How batched damage updates bias an implant simulation

The model and its conventions

A Monte Carlo simulation of germanium pre-amorphisation of silicon tracks n, the density of displaced atoms in one target cell. Let D be the total ion dose per area, g the damage density produced per unit dose in undamaged material, and n_s the density at which damage saturates. Both g and n_s are constant, and statistical scatter is averaged out. With D′ the running dose, the damage obeys

dn/dD′ = g(1 − n/n_s), n = 0 at D′ = 0.

Measure the running dose by the pure number s = gD′/n_s, which ends at z = gD/n_s. The law becomes dn/ds = n_s − n, with the solution

n(s) = n_s(1 − e^(−s)).

The simulation splits the dose into K equal batches. All ions of a batch meet the damage stored at its start, and the store is updated at its end. Each batch has the scaled size h = z/K, and batch k, counted from 0, starts at s_k = kh. Write N_k for the damage stored at that point. Throughout, K > z, so that 0 < h < 1.

The model cell has an assumed saturation density n_s = 5 × 10²² cm⁻³ and an assumed damage rate g = 5 × 10⁸ cm⁻¹. The dose is D = 5 × 10¹⁴ cm⁻², which gives z = 5.0. All numbers below belong to this model cell.

Pause and predict: does the batched simulation end with too much damage or too little?

Damage slows its own growth. A batch that ignores the damage it is creating therefore adds too much. The claim to derive is that, for fixed z and large K,

excess = N_K − n(z) = (z²/2) n_s e^(−z)/K + terms of order 1/K².

First derivation: solve the batches, then expand

During batch k the rate is frozen at its starting value, so

N_(k+1) = N_k + h(n_s − N_k).

Pause and predict: which quantity is merely multiplied by a constant in each batch?

It is the undamaged fraction y_k = 1 − N_k/n_s. Subtracting the update from n_s and dividing by n_s gives

y_(k+1) = (1 − h)y_k, y_0 = 1.

After K batches y_K = (1 − z/K)^K, hence

N_K = n_s[1 − (1 − z/K)^K].

The continuous law leaves the undamaged fraction e^(−z), so the excess is, without approximation,

N_K − n(z) = n_s[e^(−z) − (1 − z/K)^K].

It is positive, because 0 < 1 − h < e^(−h) for 0 < h < 1, and raising this to the power K preserves the order.

Pause and predict: the power has a base near 1 and a large exponent. What should be expanded?

Expand its logarithm. From ln(1 − h) = −h − h²/2 − h³/3 − …, which converges for 0 < h < 1,

K ln(1 − z/K) = −z − (z²/2)/K − (z³/3)/K² − …

Exponentiating gives

(1 − z/K)^K = e^(−z)[1 − (z²/2)/K + (z⁴/8 − z³/3)/K² + …].

The leading 1 cancels against the continuous solution, and

N_K − n(z) = [(z²/2) n_s e^(−z)/K] × [1 + (2z/3 − z²/4)/K + …].

The first bracket is the claimed result. The second shows how it is approached: for z > 8/3 the correction is negative, so at sufficiently large K the leading term overstates the excess.

Second derivation: follow the stale damage

This route leaves the batches unsolved and asks how far the stored damage lags behind.

Between updates, let the batched damage grow along a straight line. For s between s_k and s_(k+1), define

N(s) = N_k + (s − s_k)(n_s − N_k).

At the end of the batch this equals N_(k+1). Its slope is n_s − N_k, which can be written as

dN/ds = n_s − N(s) + L(s), L(s) = N(s) − N_k = (s − s_k)(n_s − N_k).

L is the damage made since the last update, which the simulation does not yet see.

Pause and predict: subtract the continuous law. What equation governs E(s) = N(s) − n(s)?

The constant n_s drops out, leaving

dE/ds = −E + L(s), E(0) = 0.

Multiplying by e^s and integrating from 0 to z gives

E(z) = ∫₀^z e^(−(z−s)) L(s) ds.

To evaluate L to leading order, first bound E. The update gives n_s − N_(k+1) = (1 − h)(n_s − N_k), so n_s − N_k stays between 0 and n_s. Hence 0 ≤ L ≤ h n_s, and the integral, taken up to any s, gives 0 ≤ E(s) ≤ h n_s.

Now split the factor in L:

n_s − N_k = n_s e^(−s_k) − E(s_k).

Pause and predict: which batches contribute most to the final excess, the early ones or the late ones?

Take the first part and set x = s − s_k. Batch k contributes

∫₀^h e^(−(z−s_k−x)) x n_s e^(−s_k) dx = n_s e^(−z) ∫₀^h x e^x dx.

The position s_k has cancelled: in this part, every batch contributes equally. Early batches make larger errors, but later saturation damps them by the matching factor. The integral is

∫₀^h x e^x dx = 1 − (1 − h)e^h = h²/2 + h³/3 + …

The K batches together give

K n_s e^(−z) h²/2 = (z²/2) n_s e^(−z)/K,

plus terms of order 1/K². The second part, containing E(s_k), has a magnitude of at most

K × (h n_s) × h²/2 = (z³/2) n_s/K²,

because the exponential weight does not exceed 1. It too is of order 1/K², so the result follows again.

Check the result on the model cell

Pause and predict: if K doubles, what happens to the leading excess?

It halves. The lines below compare the excess from the full batch formula with its leading term, both in cm⁻³.

K = 25: full 1.48 × 10²⁰; leading 1.68 × 10²⁰; ratio 0.879
K = 50: full 7.92 × 10¹⁹; leading 8.42 × 10¹⁹; ratio 0.940
K = 100: full 4.09 × 10¹⁹; leading 4.21 × 10¹⁹; ratio 0.971
K = 200: full 2.07 × 10¹⁹; leading 2.11 × 10¹⁹; ratio 0.985

The ratios rise towards 1 from below, as the negative correction at this z requires.

Pause and predict: is the excess largest at the end of the run?

Apply the result to the first k batches, which end at s = kh. Replacing z by s and K by k = s/h gives the leading excess n_s h s e^(−s)/2. Its derivative is proportional to (1 − s)e^(−s), so it peaks at s = 1. For K = 100 this is reached after 20 batches. The full excess there is 4.70 × 10²⁰ cm⁻³, compared with 4.09 × 10¹⁹ cm⁻³ at the end.

Applying the result to the first k batches gives the excess during the run, plotted here against s for K = 25 and K = 100, with n_s = 5 × 10²² cm⁻³ and z = 5.0 held fixed; smooth curves join the values at the batch ends. For both K the excess peaks near s = 1 and then decays as the damage saturates. With fewer batches the excess is larger and the leading term visibly less accurate: too low around the peak, too high towards the end.

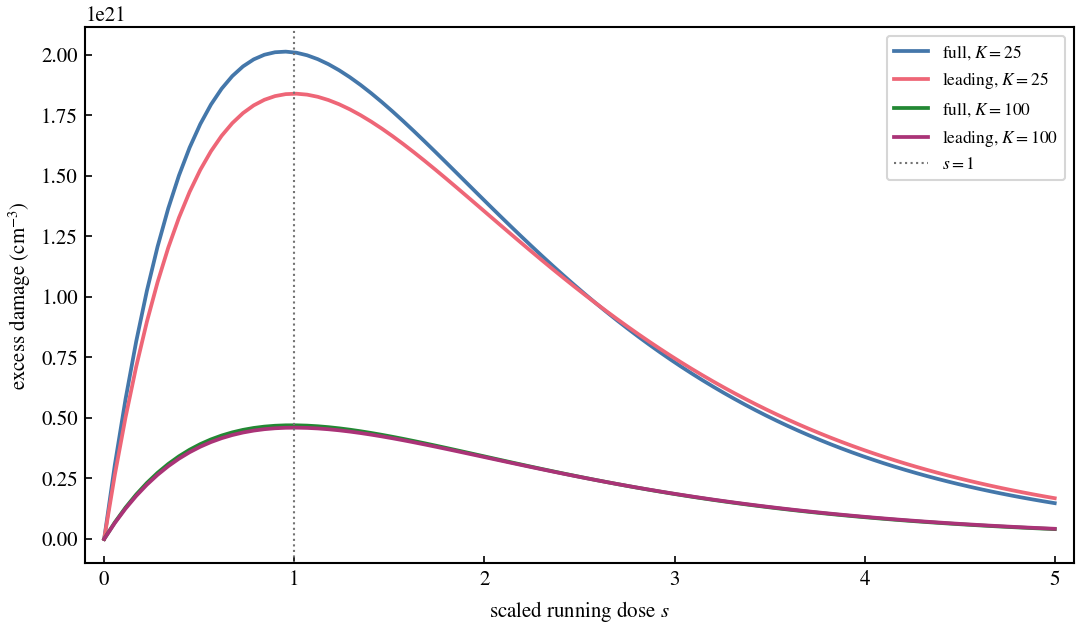

A small final excess can still distort the undamaged remainder. Dividing the leading excess by n_s e^(−z) gives the relative deficit of that remainder:

relative deficit = (z²/2)/K to leading order.

Setting this to 5 % requires K = 250 batches. The full formula then gives a deficit of 4.94 %.

What each route assumes

Both routes assume constant g and n_s, zero initial damage, no statistical scatter, equal batches, and a rate frozen at the start of each batch. Both hold z fixed while K grows.

The first route uses the linearity of the damage law to turn the update into multiplication by a constant factor. It then uses K > z for the logarithmic series. It yields the full batch formula and the next correction.

The second route uses the linearity of the law to integrate the equation for E, and the continuous solution to evaluate the lag. It uses h ≤ 1 to bound the lag and the remainder. It needs neither the closed formula for N_K nor the logarithmic series, and it identifies the source of the excess as damage made since the last update.